# Four-beam quadrupole imaging of a square contact array

**Lecturer:** The claim for today concerns contacts on a square grid of pitch $p$, imaged at vacuum wavelength $\lambda$ through a lens of numerical aperture $\mathrm{NA}$. Let the pitch lie in the range

$$\frac{\lambda}{\sqrt2\,\mathrm{NA}}\le p<\frac{\sqrt{10}\,\lambda}{2\,\mathrm{NA}} ,$$

which applies to the whole claim. Put four small source poles on the diagonals, at $|\sigma_x|=|\sigma_y|=\lambda/(2p\,\mathrm{NA})$. Each pole then sends four diffraction orders through the lens at equal pupil radius, and the image does not change with focus. If the four orders have equal amplitudes, the image is

$$I(x,y)\propto\cos^2\frac{\pi x}{p}\,\cos^2\frac{\pi y}{p} .$$

**Student:** That is a lot to accept at once. What are you assuming?

**Lecturer:** Six premises.

1. All lengths are measured on the wafer scale, so magnification drops out.
2. The mask is thin and infinitely periodic. Its transmission multiplies the incident wave and does not depend on the angle of incidence.
3. The field is a scalar, and intensity is its squared modulus.
4. Different source points are mutually incoherent, so their intensities add. The four poles have equal weight. At first each pole is a point.
5. The pupil transmits with factor 1 inside and on the unit circle, and with factor 0 outside.
6. The image forms in a uniform, lossless medium of index $n>\mathrm{NA}$, with $z$ the distance from best focus.

Pupil coordinates are transverse wavevector components divided by $2\pi\,\mathrm{NA}/\lambda$. A source point has coordinates $(\sigma_x,\sigma_y)$ on the same scale: that is where its undiffracted light crosses the pupil. Plane waves are written $e^{i(k_xx+k_yy+k_zz)}$.

## Where the orders land

**Student:** Then start with the mask.

**Lecturer:** It is periodic, so it has a Fourier series

$$T(x,y)=\sum_{m,n'}t_{mn'}\,e^{2\pi i(mx+n'y)/p}.$$

The source point supplies the factor $e^{2\pi i\,\mathrm{NA}(\sigma_xx+\sigma_yy)/\lambda}$. Multiplying the two adds the transverse wavevectors. Order $(m,n')$ gains $2\pi m/p$ along $x$, which in pupil units is $\lambda m/(p\,\mathrm{NA})$. Define

$$s=\frac{\lambda}{2p\,\mathrm{NA}} .$$

Order $(m,n')$ then sits at $(\sigma_x+2ms,\ \sigma_y+2n's)$.

**Student:** Why tilt the light at all? Put the source on the axis and the pattern is symmetric.

**Lecturer:** On the axis, the nearest diffracted orders sit at radius $2s$. They enter the pupil if $2s\le1$, that is, if $p\ge\lambda/\mathrm{NA}$. Below that pitch the zeroth order passes alone, and one plane wave has uniform intensity. There is no image of the array.

**Student:** Fine, tilt it. But you chose the pole position out of thin air.

**Lecturer:** It follows from the demand for equal radii. Take the orders $(0,0)$, $(-1,0)$, $(0,-1)$ and $(-1,-1)$. Equal radius for the first two requires

$$\sigma_x^2=(\sigma_x-2s)^2\quad\Longrightarrow\quad 4s\sigma_x=4s^2\quad\Longrightarrow\quad\sigma_x=s .$$

The first and third give $\sigma_y=s$ in the same way. The four orders are then at $(\pm s,\pm s)$, all four sign combinations, and each has radius $\sqrt2\,s$. Choosing $+1$ in place of $-1$ along either axis reverses the sign of that source coordinate. This gives the other three poles.

## The pitch limit

**Student:** So the limit is $\sqrt2\,s\le1$. Perhaps another source point could squeeze the same four orders in at a smaller pitch, if I give up equal radii.

**Lecturer:** It can't. Moving the source point translates the square of four orders without changing its size. The square has side $2s$ and diagonal $2\sqrt2\,s$. Two points inside a unit circle are at most 2 apart, so

$$2\sqrt2\,s\le2\quad\Longrightarrow\quad p\ge\frac{\lambda}{\sqrt2\,\mathrm{NA}} .$$

At equality, each diagonal must be a diameter of the pupil. The square is then centred, and the source point is forced to the position we found.

**Student:** Is that the smallest pitch the lens can image at all?

**Lecturer:** No. It is the limit for capturing these four orders together. Two neighbouring orders are $2s$ apart, and they fit until $s=1$, which is $p=\lambda/(2\,\mathrm{NA})$. But two such beams interfere along one axis, so that source point produces lines.

**Student:** And from the other side? At a large pitch more orders will sneak in.

**Lecturer:** From the pole at $(s,s)$, every order has coordinates that are odd multiples of $s$. Any order outside our four has at least one coordinate of magnitude $3s$ or more, and the other has magnitude at least $s$. Its radius is at least $\sqrt{10}\,s$. So exactly four orders pass when

$$\frac1{\sqrt{10}}<s\le\frac1{\sqrt2},\qquad\text{or}\qquad \frac{\lambda}{\sqrt2\,\mathrm{NA}}\le p<\frac{\sqrt{10}\,\lambda}{2\,\mathrm{NA}} .$$

We stay in this range.

## Why focus drops out

**Student:** Defocus changes the phase of every oblique beam. How can the image ignore it?

**Lecturer:** Every beam does change phase, but here all four change by the same amount. A plane wave in the medium has total wavenumber $2\pi n/\lambda$, so at pupil radius $\rho$

$$k_z=\frac{2\pi}{\lambda}\sqrt{n^2-\mathrm{NA}^2\rho^2}.$$

All four orders have $\rho^2=2s^2$. The factor $e^{ik_zz}$ comes out of the sum, and its squared modulus is 1. The amplitudes $t_{mn'}$ were not used, so the result holds whether or not they are equal.

**Student:** Then the same trick should remove some aberrations.

**Lecturer:** It does. Replace premise 5 by any pupil phase that depends on $\rho$ alone. The four orders receive the same phase, and it drops out of the intensity. A phase that varies around the circle does not factor out in general.

**Student:** You also assumed a scalar field. At high aperture I don't trust that.

**Lecturer:** Separate the two claims. For a vector field each plane wave carries a polarisation vector that does not depend on $z$. The common factor $e^{ik_zz}$ still comes out, so $|\mathbf E|^2$ still ignores focus. The interference terms, however, acquire scalar products of different polarisation vectors. The $\cos^2$ shape therefore rests on the scalar premise.

## The image for equal amplitudes

**Student:** Then derive the shape.

**Lecturer:** A pupil coordinate $s$ corresponds to the transverse wavevector

$$\frac{2\pi\,\mathrm{NA}}{\lambda}\,s=\frac{\pi}{p}.$$

Let all four amplitudes equal $t$. Then

$$\begin{aligned}
E&=t\,e^{ik_zz}\left(e^{i\pi x/p}+e^{-i\pi x/p}\right)\left(e^{i\pi y/p}+e^{-i\pi y/p}\right)\\
&=4t\,e^{ik_zz}\cos\frac{\pi x}{p}\cos\frac{\pi y}{p}.
\end{aligned}$$

Multiplying out the brackets gives the four beams, each once. The squared modulus is

$$I=16|t|^2\cos^2\frac{\pi x}{p}\cos^2\frac{\pi y}{p}.$$

With equal amplitudes, the other three poles produce the same four beams and hence the same intensity. Their average leaves the formula unchanged.

**Student:** Caught you. $\cos(\pi x/p)$ has period $2p$. Your contacts are twice as far apart as they should be.

**Lecturer:** The field has period $2p$, because it changes sign from one contact to the next. Squaring removes the sign:

$$\cos^2\frac{\pi x}{p}=\frac12\left(1+\cos\frac{2\pi x}{p}\right),$$

which has period $p$. The maxima lie at integer multiples of $p$ in both directions, one for each contact. Between neighbours the field passes through zero, so the intensity vanishes along $x=p/2$ and along $y=p/2$.

## A mask with real openings

**Student:** Equal amplitudes are convenient. Does a square hole provide them?

**Lecturer:** Not at finite size. Take a binary mask with transmission 1 inside squares of side $w<p$, centred on the grid points, and 0 elsewhere. The transmission is a product of a function of $x$ and a function of $y$, so $t_{mn'}=t_mt_{n'}$. The sine part of the Fourier integral vanishes by symmetry, which leaves

$$t_0=\frac wp,\qquad t_{\pm1}=\frac1p\int_{-w/2}^{w/2}\cos\frac{2\pi x}{p}\,dx=\frac{1}{\pi}\sin\frac{\pi w}{p}.$$

Their ratio is

$$r=\frac{t_1}{t_0}=\frac{\sin(\pi w/p)}{\pi w/p}.$$

Since $0<\sin a<a$ for $0<a<\pi$, we have $0<r<1$. The ratio tends to 1 as $w/p\to0$.

**Student:** So which part of the result survives?

**Lecturer:** The focus independence survives, as we showed. For the shape, the pole at $(s,s)$ gives

$$E=e^{ik_zz}\left(t_0e^{i\pi x/p}+t_1e^{-i\pi x/p}\right)\left(t_0e^{i\pi y/p}+t_1e^{-i\pi y/p}\right).$$

The squared modulus of the first bracket is $t_0^2+t_1^2+2t_0t_1\cos(2\pi x/p)$. The second bracket behaves alike, so

$$I=t_0^4\left(1+r^2+2r\cos\frac{2\pi x}{p}\right)\left(1+r^2+2r\cos\frac{2\pi y}{p}\right).$$

Another pole exchanges $t_0$ and $t_1$ in one or both brackets. The squared moduli do not change, so the average over poles is this same expression. Here each source point has unit incident amplitude, so a fully clear mask gives $I=1$.

**Student:** Setting $r=1$ should return the earlier formula.

**Lecturer:** It does: $2+2\cos(2\pi x/p)=4\cos^2(\pi x/p)$, and the product of two such factors restores the 16. For $r<1$ the dark lines no longer reach zero. Along the row $y=0$, the maximum and minimum are proportional to $(1+r)^2$ and $(1-r)^2$. The contrast is

$$V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{(1+r)^2-(1-r)^2}{(1+r)^2+(1-r)^2}=\frac{2r}{1+r^2}.$$

**Student:** Then I'll shrink the holes until $r$ approaches 1.

**Lecturer:** You pay in light. The peak intensity is $I(0,0)=t_0^4(1+r)^4=(t_0+t_1)^4$. Both $t_0$ and $t_1$ tend to zero with $w$, so the peak does too.

## A misplaced pole

**Student:** My last objection: your focus independence hangs on one exact point in the source. What happens if I miss it?

**Lecturer:** Move all four poles outward along $x$ by $\delta$, with $0<\delta<s$, to $(\pm(s+\delta),\pm s)$. Suppose the same four orders are still the ones captured. For the source point $(s+\delta,s)$, the orders have $x$ coordinates $s+\delta$ and $-s+\delta$. Their $y$ coordinates remain $\pm s$. Define

$$q_\pm=\sqrt{n^2-\mathrm{NA}^2\left[(s\pm\delta)^2+s^2\right]} .$$

The longitudinal wavevectors are $2\pi q_+/\lambda$ and $2\pi q_-/\lambda$. They depend on the $x$ order alone, so the field still factorises. Apart from a common phase, its $x$ factor is

$$t_0e^{i(\pi x/p+2\pi q_+z/\lambda)}+t_1e^{i(-\pi x/p+2\pi q_-z/\lambda)} .$$

Its squared modulus is

$$t_0^2+t_1^2+2t_0t_1\cos\frac{2\pi(x-X)}{p},\qquad X=\frac{pz}{\lambda}\,(q_--q_+).$$

**Student:** So the image slides sideways. That isn't a loss of contrast.

**Lecturer:** Not for one pole. The poles on the opposite side are mirror images under $x\to-x$, and the mask is even, so their images slide by $-X$. Intensities add, and

$$\frac12\left[\cos\frac{2\pi(x-X)}{p}+\cos\frac{2\pi(x+X)}{p}\right]=\cos\frac{2\pi X}{p}\cos\frac{2\pi x}{p}.$$

The $y$ factor is the same for every pole and stays as it was. The contrast along $y=0$ becomes

$$V_\delta=\frac{2r}{1+r^2}\left|\cos\frac{2\pi X}{p}\right| .$$

At $\delta=0$ we have $q_+=q_-$, hence $X=0$ at every $z$. With $\delta\neq0$, the shift grows in proportion to defocus.

## DRAM contacts at 110 nm pitch

**Student:** Give me one case with numbers.

**Lecturer:** Take ArF immersion imaging with $\mathrm{NA}$ = 1.35 and a contact pitch of 110 nm. The model uses an assumed vacuum wavelength of 193 nm, an assumed medium index of 1.44 and an assumed square opening of side 55 nm on the wafer scale. For the misplaced poles, I assume $\delta$ = 0.04 and a defocus of 100 nm.

| Quantity | Value |
|---|---|
| Pole coordinate $s$ | 0.650 |
| Radius of the four orders, $\sqrt2\,s$ | 0.919 |
| Smallest four-beam pitch | 101 nm |
| Smallest pitch with an on-axis source point | 143 nm |
| Amplitude ratio $r$ | 0.637 |
| Peak intensity relative to a clear mask | 0.448 |
| Contrast, exact poles, any focus | 0.906 |
| Image shift $X$ for misplaced poles | 7.44 nm |
| Contrast, misplaced and defocused | 0.826 |

**Student:** So the pitch is too small for on-axis light, yet the four beams still fit.

**Lecturer:** Yes. The four-beam radius is below 1, while $\sqrt{10}\,s$ is 2.05, so every other order is blocked. The displaced poles also keep exactly the same four orders. Their outermost order lies at radius 0.948, and any further order has a coordinate of magnitude at least $3s-\delta$ = 1.91.

In this scalar model, exact pole placement holds the contrast at 0.906 through focus. With the assumed displacement and defocus it falls to 0.826.

Adding the images that slide by $X$ and $-X$ multiplies the contrast by $|\cos(2\pi X/p)|$, and the figure plots the resulting $V_\delta$ against defocus for exact poles and for displacements of 0.02 and 0.04. The pitch of 110 nm, the opening of 55 nm, $\mathrm{NA}$ = 1.35, the wavelength of 193 nm and the index of 1.44 are held fixed. The line for exact poles stays level, while the other two start from the same contrast at best focus and fall with defocus, faster for the larger displacement.

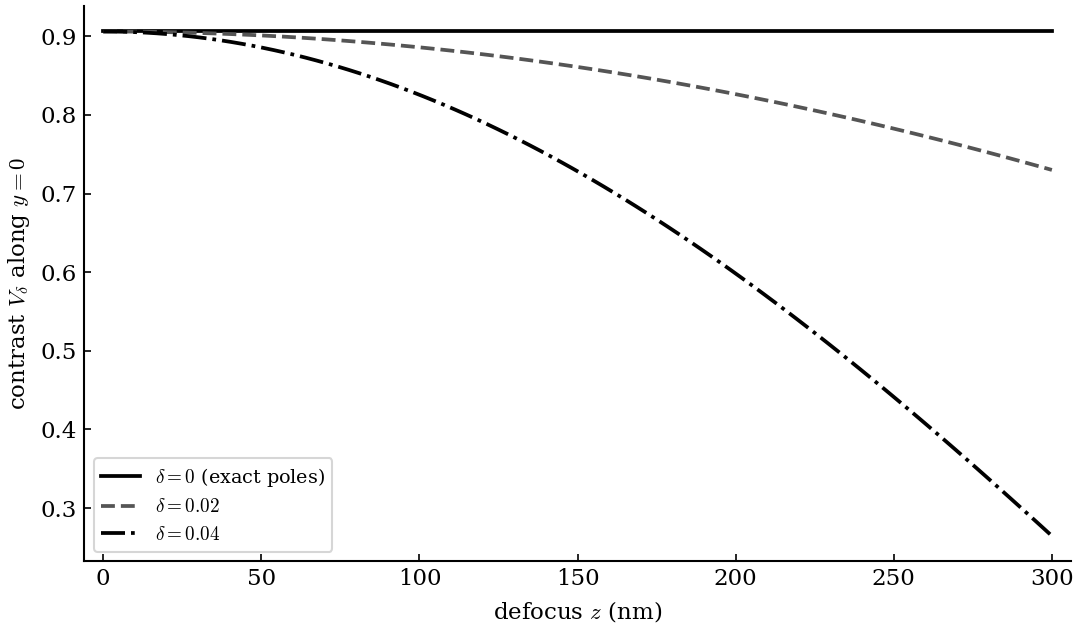

